# Temperature sensitivity of a vaporiser feed: a one-level solid

## Problem

The vaporiser of an ion source holds solid arsenic and its saturated vapour, taken to consist of As₄ molecules of mass $m$. The vapour leaves through an orifice of area $A$. Let $Q$ be the number of molecules leaving per unit time, and let $L$ be the latent heat of sublimation per mole of As₄ at the temperature $T$. The model has four premises.

1. A solid made of $j$ units of As₄ has a single state, of energy $-j\varepsilon$, and occupies no volume. The binding energy $\varepsilon$ is a constant, and the zero of energy is a free molecule at rest.
2. The vapour is a classical ideal gas whose molecules have one internal state.
3. Solid, vapour and orifice share the temperature $T$. The loss through the orifice is slow enough that the vapour inside stays saturated and Maxwellian.
4. The orifice has a thin wall and a fixed area, and it opens into vacuum. The flow is molecular: molecules cross the opening without colliding, and none returns.

**(a)** Find the saturation pressure. **(b)** Find $Q$ and $d\ln Q/dT$. **(c)** Find $L$ and express the slope through it. **(d)** Derive the general relation and compare. **(e)** Evaluate the model, including the temperature control it requires.

## Solution

### (a) Saturation pressure

Close the vessel, of volume $V$, and share $N$ units between solid and vapour. One free molecule has the partition function $V/\lambda^3$, where

$$\lambda=\frac{h}{\sqrt{2\pi m k_BT}}$$

is the thermal wavelength. The configuration with $\nu$ indistinguishable molecules in the vapour has the statistical weight

$$Z_\nu=e^{(N-\nu)\varepsilon/k_BT}\,\frac{(V/\lambda^3)^\nu}{\nu!}=e^{N\varepsilon/k_BT}\,\frac{y^\nu}{\nu!},\qquad y=\frac{V}{\lambda^3}\,e^{-\varepsilon/k_BT}.$$

For a charge of solid that is not exhausted, $N\to\infty$, these weights form a Poisson distribution with mean $\langle\nu\rangle=y$. The number density $n=y/V$ and the pressure $p=nk_BT$ are therefore

$$n=\frac{e^{-\varepsilon/k_BT}}{\lambda^3},\qquad p=\left(\frac{2\pi m}{h^2}\right)^{3/2}(k_BT)^{5/2}\,e^{-\varepsilon/k_BT}.\tag{1}$$

### (b) Flow and its slope

Take the $z$ axis along the outward normal of the orifice. Molecules with velocity component $v_z>0$ cross it at a rate proportional to $v_z$, so the Maxwell distribution gives

$$Q=An\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,dv_z=An\sqrt{\frac{k_BT}{2\pi m}}=\frac{Ap}{\sqrt{2\pi mk_BT}}.\tag{2}$$

Inserting (1) gives the flow in closed form:

$$Q=\frac{2\pi mA}{h^3}\,(k_BT)^2\,e^{-\varepsilon/k_BT}.\tag{3}$$

Its logarithmic derivative is

$$\boxed{\frac{d\ln Q}{dT}=\frac{\varepsilon}{k_BT^2}+\frac{2}{T}}\tag{4}$$

The mass and the orifice area set the size of the flow and drop out of its relative sensitivity.

### (c) Latent heat

The latent heat is the enthalpy difference between the phases. A vapour molecule has mean kinetic energy $\tfrac32k_BT$ and contributes $p/n=k_BT$ to the pressure–volume term. A unit of the solid has energy $-\varepsilon$ and no volume. Hence, with $R=N_Ak_B$,

$$L=N_A\left(\varepsilon+\tfrac52k_BT\right).\tag{5}$$

The entropy gives a check. The solid has one state and so no entropy, while the Sackur–Tetrode entropy per vapour molecule is $k_B[\tfrac52-\ln(n\lambda^3)]$. By (1) this equals $\tfrac52k_B+\varepsilon/T$, and multiplication by $N_AT$ returns (5).

Equation (5) gives $\varepsilon/(k_BT^2)=L/(RT^2)-5/(2T)$. Substitution in (4) yields

$$\frac{d\ln Q}{dT}=\frac{L}{RT^2}-\frac{5}{2T}+\frac{2}{T}=\frac{L}{RT^2}-\frac{1}{2T}.\tag{6}$$

### (d) Comparison with the general statement

Now allow any spectrum for the solid and any internal levels for the molecules. Keep premises 3 and 4, a classical ideal vapour of one species, and a solid whose volume is set to zero.

Along the coexistence line the chemical potentials of the two phases stay equal, which gives the Clapeyron equation $dp/dT=L/(T\,\Delta V_m)$. The change of molar volume is $\Delta V_m=RT/p$, so

$$\frac{d\ln p}{dT}=\frac{L}{RT^2}.$$

Internal levels leave the Maxwell distribution of the centre-of-mass velocity unchanged. Equation (2) therefore still holds, $Q\propto pT^{-1/2}$, and

$$\boxed{\frac{d\ln Q}{dT}=\frac{L(T)}{RT^2}-\frac{1}{2T}}\tag{7}$$

This is identical to (6), which was obtained by counting states, without the Clapeyron equation. Further levels enter the slope through the value of $L(T)$ and leave the second term as it is. That term combines $-1/T$, from the density $p/k_BT$ at given pressure, with $+1/(2T)$, from the mean molecular speed.

The second term also follows the energy balance of the model. Escaping molecules have the speed distribution $v^3e^{-mv^2/2k_BT}$, with one more power of $v$ than the molecules inside. Their mean kinetic energy is

$$\frac{\int_0^\infty \tfrac12mv^2\,v^3e^{-mv^2/2k_BT}\,dv}{\int_0^\infty v^3e^{-mv^2/2k_BT}\,dv}=2k_BT.$$

Each mole that escapes thus takes the energy $N_A(\varepsilon+2k_BT)=L-\tfrac12RT$ from the vaporiser. The slope (7) is this energy divided by $RT^2$.

### (e) Numbers

Take an atomic mass of 74.92 amu, so that $m$ is 299.7 amu, and an operating temperature $T_0$ of 600 K. Assume a binding energy of 1.8 eV, an orifice diameter of 1 mm and a hard-sphere collision diameter $d_c$ of 0.6 nm, which serves to check the flow regime. The results below belong to this model and are not data for real arsenic.

At $T_0$ the ratio $\varepsilon/k_BT_0$ is 34.81. The table gives the model and the two terms of the general relation, with each entry rounded separately.

| Quantity | 580 K | 600 K | 620 K |
|---|---|---|---|
| $p$ from (1), Pa | 0.0249 | 0.0902 | 0.301 |
| $Q$ from (3), s⁻¹ | 1.24 × 10¹⁴ | 4.40 × 10¹⁴ | 1.44 × 10¹⁵ |
| $L$ from (5), kJ/mol | 185.7 | 186.1 | 186.6 |
| $L/(RT^2)$, K⁻¹ | 0.0664 | 0.0622 | 0.0584 |
| $1/(2T)$, K⁻¹ | 8.62 × 10⁻⁴ | 8.33 × 10⁻⁴ | 8.06 × 10⁻⁴ |
| General slope (7), K⁻¹ | 0.0655 | 0.0614 | 0.0576 |
| Model slope (4), K⁻¹ | 0.0655 | 0.0614 | 0.0576 |

At $T_0$ the flow rises by 6.14 % per kelvin. Dropping the term $-1/(2T)$ would overstate this slope by 1.36 % of its value. The flow of arsenic atoms is $4Q$ and has the same logarithmic slope, with $L$ still counted per mole of As₄.

The model slope (4) is compared below with the general slope (7) and with its first term $L/(RT^2)$ alone, for $\varepsilon$ = 1.8 eV and $L$ from (5). The values of (7) at the three tabulated temperatures fall on the model curve, while $L/(RT^2)$, the logarithmic slope of the pressure, lies above it by $1/(2T)$. Both curves fall with temperature, so the relative sensitivity of the flow is smaller in a hotter vaporiser.

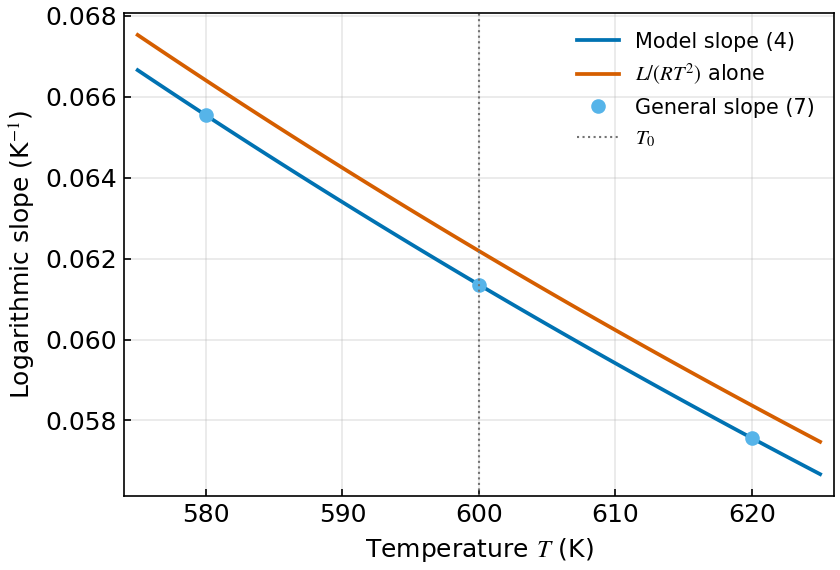

**Check of the premises.** The density rises with temperature, so the hottest column is the strictest test. There $n\lambda^3$ is 2.3 × 10⁻¹⁵, far below one, as classical statistics requires. The mean free path $1/(\sqrt2\,\pi d_c^2n)$ is 17.8 mm, more than ten orifice diameters, in keeping with molecular flow.

**Temperature control.** Put $u=\varepsilon/(2k_BT)$, with value $u_0$ at $T_0$. Equation (3) becomes $Q\propto(ue^u)^{-2}$, so the flow is $r$ times its value at $T_0$ when $ue^u=u_0e^{u_0}/\sqrt r$. With the principal branch of the Lambert function, defined by $W(x)e^{W(x)}=x$,

$$T(r)=\frac{\varepsilon}{2k_B\,W\!\left(u_0e^{u_0}/\sqrt r\right)}.\tag{8}$$

By (8), a rise of 11.5 K doubles the flow. To hold the flow within ±1 % of its set value, the temperature must stay between 0.164 K below and 0.162 K above $T_0$.